\section*{Why does one potential per element fix a whole equilibrium composition?}

\textbf{Question.} I have HCl gas in contact with solid HfO$_2$ at 800 K and a fixed total pressure, and I want the equilibrium composition of the Hf--Cl--O--H gas that forms. I would like to find it by minimising the Gibbs energy, without first choosing a set of reactions. I was told that there is one number $\lambda_j$ for each element $j$ such that every gas species obeys
\begin{equation*}
x_i=\exp\!\left[\frac{\sum_j a_{ij}\lambda_j-g_i}{RT}\right],
\end{equation*}
that a pure solid which is present obeys $g_c=\sum_j a_{cj}\lambda_j$, and that the minimum itself is $\sum_j b_j\lambda_j$. Where do these numbers come from? At which pressure do I take $g_i$? What holds for a solid that is absent? And how do I get from these formulas to a composition?

\section*{Answer}

The numbers $\lambda_j$ express the fact that, at the minimum, no rearrangement of atoms among the species present changes $G$ to first order. The chemical potential of each species is then a sum of contributions from its atoms. I first state the premises, then derive the formulas, show that they are also sufficient for a minimum, and finally solve your case with model data.

\subsection*{Premises and notation}

The system is closed and is held at temperature $T$ and total pressure $p$. It contains the fixed amounts $b_j$ of the elements $j=1,\dots,M$. The formula of species $k$ contains $a_{kj}$ atoms of element $j$. The index $i$ denotes gas species, $c$ denotes pure solids of fixed composition, and $k$ runs over both.

The gas is one ideal mixture with amounts $n_i$, total $n=\sum_i n_i$ and mole fractions $x_i=n_i/n$. Each solid is a separate pure phase. Surface and strain energies are left out of the model. The Gibbs energy is therefore
\begin{equation}
G=\sum_i n_i\left(g_i+RT\ln x_i\right)+\sum_c n_c g_c .
\label{G}
\end{equation}
Here $g_i$ is the molar Gibbs energy of the pure ideal gas $i$ at $T$ and at the \emph{total} pressure,
\begin{equation}
g_i(T,p)=g_i^\circ(T)+RT\ln\frac{p}{p^\circ},
\label{gp}
\end{equation}
with $p^\circ$ the standard pressure. This answers the question about pressure: the sum $g_i+RT\ln x_i$ equals $g_i^\circ+RT\ln(x_ip/p^\circ)$, so the partial pressure is already accounted for once $x_i$ stands in the logarithm. The value $g_c$ is likewise taken at $T$ and $p$. For an absent gas species, $n_i\ln x_i$ is given its limiting value, zero.

Equilibrium is the minimum of $G$ over all amounts that satisfy
\begin{equation}
\sum_k a_{kj}n_k=b_j\quad(j=1,\dots,M),\qquad n_k\ge 0 .
\label{bal}
\end{equation}
I call such a set of amounts admissible. Three further premises are used:
\begin{itemize}
\item The gas phase is present at the minimum, so $n>0$ there.
\item At least one admissible set has every gas species present.
\item The matrix $a_{ij}$ of the gas species has rank $M$, so its $M$ columns are linearly independent.
\end{itemize}

\subsection*{Step 1: the chemical potentials}

Differentiate \eqref{G} with respect to one gas amount $n_i$. The total $n$ changes as well, hence
\begin{equation}
\frac{\partial}{\partial n_i}\sum_l n_l\ln\frac{n_l}{n}
=\ln x_i+1-\sum_l\frac{n_l}{n}=\ln x_i .
\end{equation}
The last two terms cancel because the mole fractions add up to one. The chemical potentials are thus
\begin{equation}
\mu_i=g_i+RT\ln x_i,\qquad \mu_c=g_c .
\label{mu}
\end{equation}
Comparison with \eqref{G} shows that $G=\sum_k n_k\mu_k$.

\subsection*{Step 2: no gas species vanishes at the minimum}

The derivative in Step 1 requires $n_i>0$, so this has to be established for every gas species. Let $n_k^*$ be the amounts at a minimum, and let $m_k$ be an admissible set in which every gas species is present. The balances are linear, so the mixture
\begin{equation}
n_k(t)=(1-t)\,n_k^*+t\,m_k,\qquad 0\le t\le 1,
\end{equation}
is admissible too.

Suppose that some gas species $i$ had $n_i^*=0$. Its contribution to $G(t)-G(0)$, divided by $t$, would be
\begin{equation}
m_i\left[g_i+RT\ln\frac{t\,m_i}{n(t)}\right].
\end{equation}
As $t\to0$ the total $n(t)$ tends to $n^*>0$, so this expression tends to $-\infty$. The species with $n_k^*>0$ contribute terms that are differentiable at $t=0$, and the solids contribute terms linear in $t$. Their changes divided by $t$ stay bounded. Hence $G(t)<G(0)$ for small enough $t$, which contradicts the minimum. Every gas species therefore has $n_i^*>0$.

\subsection*{Step 3: the element potentials}

Let $P$ be the set of species present at the minimum: all gas species and the solids with $n_c^*>0$. Take any rearrangement $d_k$ among them that conserves each element,
\begin{equation}
\sum_{k\in P}a_{kj}d_k=0\quad\text{for all }j .
\label{d}
\end{equation}
All amounts in $P$ are positive, so both $n_k^*+\varepsilon d_k$ and $n_k^*-\varepsilon d_k$ are admissible for small $\varepsilon>0$. The first-order change of $G$ cannot be negative in either direction, so it vanishes:
\begin{equation}
\sum_{k\in P}\mu_k d_k=0 .
\label{orth}
\end{equation}

Read this as geometry. By \eqref{d}, the vector $d$ is orthogonal to each of the $M$ columns of the matrix $a_{kj}$ with $k\in P$. By \eqref{orth}, the vector $\mu$ is orthogonal to every such $d$. In a finite-dimensional space, the vectors orthogonal to the orthogonal complement of a subspace form that subspace itself. So $\mu$ lies in the span of the columns, and there are coefficients $\lambda_j$ with
\begin{equation}
\mu_k=\sum_j a_{kj}\lambda_j\qquad(k\in P).
\label{lam}
\end{equation}
The columns are independent by the rank premise, so the $\lambda_j$ are unique.

Insert \eqref{mu} for a gas species and solve for the mole fraction:
\begin{equation}
x_i=\exp\!\left[\frac{\sum_j a_{ij}\lambda_j-g_i}{RT}\right].
\label{x}
\end{equation}
For a solid that is present, \eqref{lam} reads
\begin{equation}
g_c=\sum_j a_{cj}\lambda_j\qquad(n_c>0).
\label{solid}
\end{equation}

\subsection*{Step 4: solids that are absent}

An absent solid can be formed but not removed, so it yields an inequality. By the rank premise there are numbers $d_i$ for the gas species with $\sum_i a_{ij}d_i=-a_{cj}$ for all $j$. They supply the atoms for one formula unit of $c$. Forming a small amount $\varepsilon>0$ of $c$ in this way is admissible, and the slope of $G$ cannot be negative:
\begin{equation}
0\le g_c+\sum_i\mu_i d_i
=g_c+\sum_j\lambda_j\sum_i a_{ij}d_i
=g_c-\sum_j a_{cj}\lambda_j .
\end{equation}
Therefore
\begin{equation}
g_c\ge\sum_j a_{cj}\lambda_j\qquad(n_c=0).
\label{absent}
\end{equation}

\subsection*{Step 5: the value of the minimum}

Insert \eqref{lam} into $G=\sum_k n_k\mu_k$, exchange the sums and use the balances:
\begin{equation}
G_{\min}=\sum_k n_k\sum_j a_{kj}\lambda_j
=\sum_j\lambda_j\sum_k a_{kj}n_k=\sum_j b_j\lambda_j .
\label{Gmin}
\end{equation}

\subsection*{Step 6: the conditions are sufficient}

So far the formulas are necessary at a minimum. To use them for a calculation, you also need the converse. Suppose you have found $\lambda_j$ and admissible amounts with $n>0$ that satisfy \eqref{x}, \eqref{solid} and \eqref{absent}. Compare them with any other admissible set, marked by a prime. Replace $g_i$ in $G'$ by $\sum_j a_{ij}\lambda_j-RT\ln x_i$, which is \eqref{x} rearranged, and use the balances of the primed set:
\begin{equation}
G'=\sum_j b_j\lambda_j
+RT\sum_i n_i'\ln\frac{x_i'}{x_i}
+\sum_c n_c'\Big(g_c-\sum_j a_{cj}\lambda_j\Big).
\label{rival}
\end{equation}
The last sum is not negative, by \eqref{solid} and \eqref{absent}. For the middle one, $\ln u\le u-1$ with $u=x_i/x_i'$ gives $x_i'\ln(x_i'/x_i)\ge x_i'-x_i$. This also holds for $x_i'=0$, where the left side is zero. Summation over $i$ gives
\begin{equation}
\sum_i x_i'\ln\frac{x_i'}{x_i}\ge\sum_i x_i'-\sum_i x_i=0 .
\end{equation}
If the primed set has no gas, the middle sum is absent. In every case $G'\ge\sum_j b_j\lambda_j$, so the solution found is a global minimum.

The same inequality explains the name of the $\lambda_j$. If the primed set belongs to other element amounts $b_j'$, the derivation gives $G_{\min}(b')\ge\sum_j b_j'\lambda_j$, with equality at $b'=b$. The difference of the two sides has a minimum at $b$. Where $G_{\min}$ is differentiable, its gradient there must match:
\begin{equation}
\lambda_j=\frac{\partial G_{\min}}{\partial b_j}.
\end{equation}
So $\lambda_j$ is the chemical potential of element $j$ in the equilibrated system.

\subsection*{How to get a composition}

The unknowns are the $M$ potentials, the gas total $n$, and one amount for each solid present. The equations are equally many: the $M$ balances, the condition $\sum_i x_i=1$, and one equation \eqref{solid} for each solid present. Adding another gas species adds a term to the sums but no unknown. You assume a set of solids, solve, and then check that their amounts are positive and that the other solids satisfy \eqref{absent}. Step 6 then guarantees the minimum.

The zero of energy of each element is free. If every $g_k$ is raised by $\sum_j a_{kj}\epsilon_j$, then raising each $\lambda_j$ by $\epsilon_j$ leaves \eqref{x}, \eqref{solid} and \eqref{absent} unchanged. Individual values of $\lambda_j$ therefore have to be quoted with their reference state.

\subsection*{Your case: HCl over HfO$_2$}

Let $N=$ 1 mol of HCl meet $N_s=$ 0.1 mol of HfO$_2$ at 800 K and $p=$ 1000 Pa, with $p^\circ=$ 100000 Pa. The model gas consists of HfCl$_4$, HCl, H$_2$O, H$_2$ and Cl$_2$. The candidate solids are HfO$_2$ and Hf.

As reference states I take solid Hf at the working $T$ and $p$, and the gases H$_2$, Cl$_2$ and O$_2$ at $T$ and $p^\circ$, each with Gibbs energy zero. O$_2$ serves as a reference and is not a species of the model gas. The other energies are assumed round parameters, so the results belong to this model:

\begin{center}
\begin{tabular}{lcc}
Species & assumed $g^\circ$ (kJ/mol) & $g(T,p)$ (kJ/mol)\\ \hline
HCl & −100 & -130.6\\
H$_2$O & −200 & -230.6\\
HfCl$_4$ & −820 & -850.6\\
H$_2$, Cl$_2$ & 0 & -30.6\\
HfO$_2$ (solid) & −970 & -970.0
\end{tabular}
\end{center}

The gas column follows from \eqref{gp}. The assumed value for HfO$_2$ is taken directly at the working pressure.

\textbf{Premises.} The solids contain neither Cl nor H, so a gas must be present. Small extents of $\mathrm{HfO_2+4HCl\to HfCl_4+2H_2O}$ and $\mathrm{2HCl\to H_2+Cl_2}$ produce an admissible set with all five gases. In the element order Hf, Cl, O, H, the rows of HfCl$_4$, HCl, H$_2$O and H$_2$ have the determinant
\begin{equation}
\begin{vmatrix}1&4&0&0\\0&1&0&1\\0&0&1&2\\0&0&0&2\end{vmatrix}=2 ,
\end{equation}
so the rank is 4, as required.

\textbf{Balances.} Assume that HfO$_2$ is present, with amount $n_s$, and that Hf is absent. Write $x$ for the mole fraction of HfCl$_4$. The balances of Hf and O are
\begin{equation}
nx+n_s=N_s,\qquad n\,x_{\mathrm{H_2O}}+2n_s=2N_s ,
\end{equation}
and they give $x_{\mathrm{H_2O}}=2x$. The balances of Cl and H are
\begin{equation}
n\,(4x+x_{\mathrm{HCl}}+2x_{\mathrm{Cl_2}})=N,\qquad
n\,(2x_{\mathrm{H_2O}}+x_{\mathrm{HCl}}+2x_{\mathrm{H_2}})=N ,
\label{ClH}
\end{equation}
and they give $x_{\mathrm{H_2}}=x_{\mathrm{Cl_2}}$. Since $g_{\mathrm{H_2}}=g_{\mathrm{Cl_2}}$ in the chosen convention, \eqref{x} then requires $\lambda_{\mathrm H}=\lambda_{\mathrm{Cl}}$.

\textbf{Eliminating the potentials.} With equal potentials for H and Cl, \eqref{x} gives
\begin{equation}
x_{\mathrm{H_2}}=s\,x_{\mathrm{HCl}},\qquad
s=\exp\!\left[\frac{g_{\mathrm{HCl}}-g_{\mathrm{H_2}}}{RT}\right].
\end{equation}
The solid supplies $\lambda_{\mathrm{Hf}}=g_{\mathrm{HfO_2}}-2\lambda_{\mathrm O}$. Inserting this into \eqref{x} for HfCl$_4$ and multiplying by $x_{\mathrm{H_2O}}^2$ removes $\lambda_{\mathrm O}$. Dividing by $x_{\mathrm{HCl}}^4$ removes the other two potentials:
\begin{equation}
\frac{x\,x_{\mathrm{H_2O}}^2}{x_{\mathrm{HCl}}^4}=\kappa,\qquad
\kappa=\exp\!\left[\frac{g_{\mathrm{HfO_2}}+4g_{\mathrm{HCl}}-g_{\mathrm{HfCl_4}}-2g_{\mathrm{H_2O}}}{RT}\right].
\end{equation}
Here $\ln\kappa=$ −27.2. The mole fractions add up to one, $3x+(1+2s)\,x_{\mathrm{HCl}}=1$, so one equation remains:
\begin{equation}
4x^3=\kappa\left(\frac{1-3x}{1+2s}\right)^4,\qquad 0<x<\tfrac13 .
\label{cubic}
\end{equation}
The left side rises from zero while the right side falls to zero, so there is one root. The bracket is smaller than one, which bounds the root by $x<(\kappa/4)^{1/3}$.

\textbf{Composition.} The numerical root and the relations above give, in parts per million (ppm) and parts per billion (ppb) by amount,
\begin{itemize}
\item HfCl$_4$: 73.8 ppm
\item H$_2$O: 148 ppm
\item H$_2$ and Cl$_2$: 296 ppb each
\item HCl: a mole fraction of 0.999778
\end{itemize}

The chlorine balance in \eqref{ClH} contains $4x+(1+2s)x_{\mathrm{HCl}}=1+x$, so $n=N/(1+x)$. The amount of HfO$_2$ removed is $nx=Nx/(1+x)$, which is 73.8 $\mu$mol. The solid that remains amounts to 0.099926 mol. This is positive, as assumed.

The mole fractions of HfCl$_4$ and H$_2$O rise together with the total pressure, while those of H$_2$ and Cl$_2$ stay practically constant. The curves show the equilibrium gas over HfO$_2$ without the dominant HCl, at 800 K and with the $g^\circ$ values and $g_{\mathrm{HfO_2}}$ of the table held fixed. The vertical line marks the pressure of 1000 Pa used here.

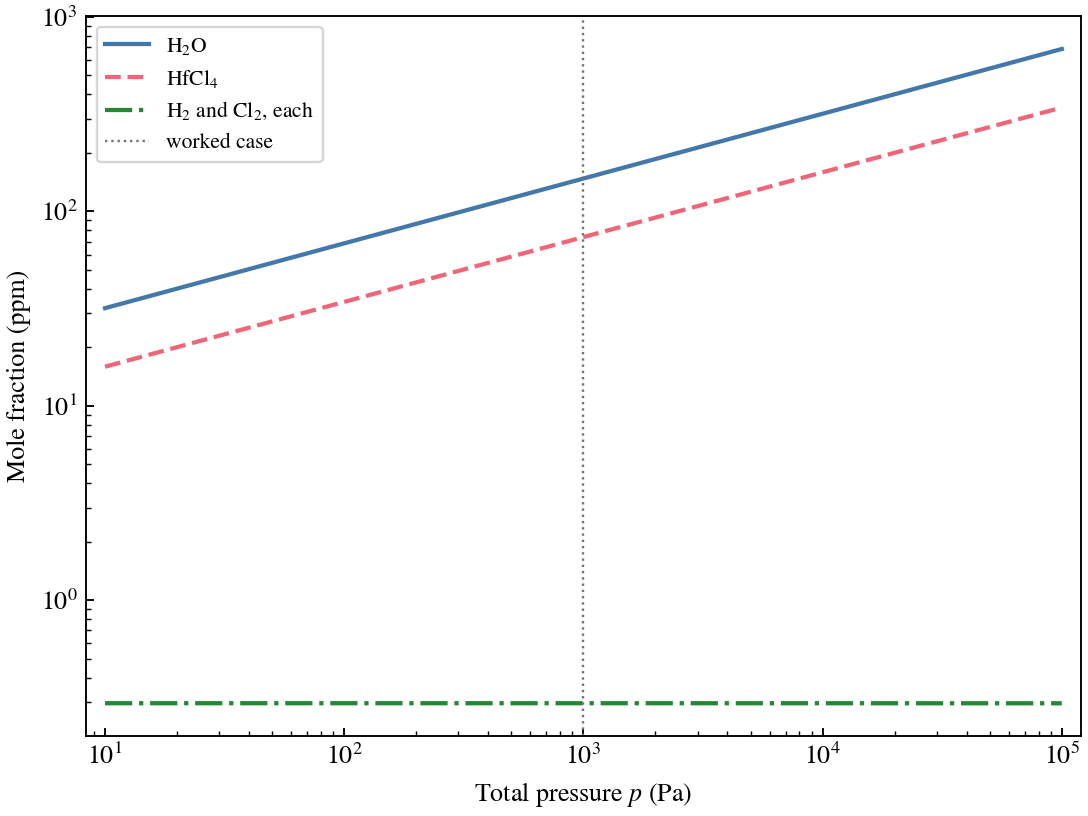

\textbf{Potentials.} Reading \eqref{x} backwards for HCl and H$_2$O, and using \eqref{solid} for HfO$_2$, gives
\begin{align}
\lambda_{\mathrm H}=\lambda_{\mathrm{Cl}}&=\tfrac12\left(g_{\mathrm{HCl}}+RT\ln x_{\mathrm{HCl}}\right),\\
\lambda_{\mathrm O}&=g_{\mathrm{H_2O}}+RT\ln x_{\mathrm{H_2O}}-2\lambda_{\mathrm H},\\
\lambda_{\mathrm{Hf}}&=g_{\mathrm{HfO_2}}-2\lambda_{\mathrm O}.
\end{align}
The values are -65.3 kJ/mol for H and for Cl, -158.7 kJ/mol for O, and -652.7 kJ/mol for Hf. Solid Hf has $g=0$, which lies above $\lambda_{\mathrm{Hf}}$. By \eqref{absent} it is absent, and the assumed set of solids is confirmed.

\textbf{Minimum.} With $b_{\mathrm{Hf}}=N_s$, $b_{\mathrm O}=2N_s$ and $b_{\mathrm{Cl}}=b_{\mathrm H}=N$, \eqref{Gmin} becomes
\begin{equation}
G_{\min}=N_s(\lambda_{\mathrm{Hf}}+2\lambda_{\mathrm O})+N(\lambda_{\mathrm{Cl}}+\lambda_{\mathrm H}),
\end{equation}
which is −227.63 kJ. Direct summation of \eqref{G} over the five gases and the solid gives −227.63 kJ.

For comparison, let each of the two reactions named above proceed by 0.01 mol from the initial HCl and HfO$_2$. The resulting admissible composition has a Gibbs energy that is 2.05 kJ higher, and the middle sum in \eqref{rival} gives the same excess. In this model, then, the equilibrium limit for etching HfO$_2$ with 1 mol of HCl is the 73.8 $\mu$mol found above.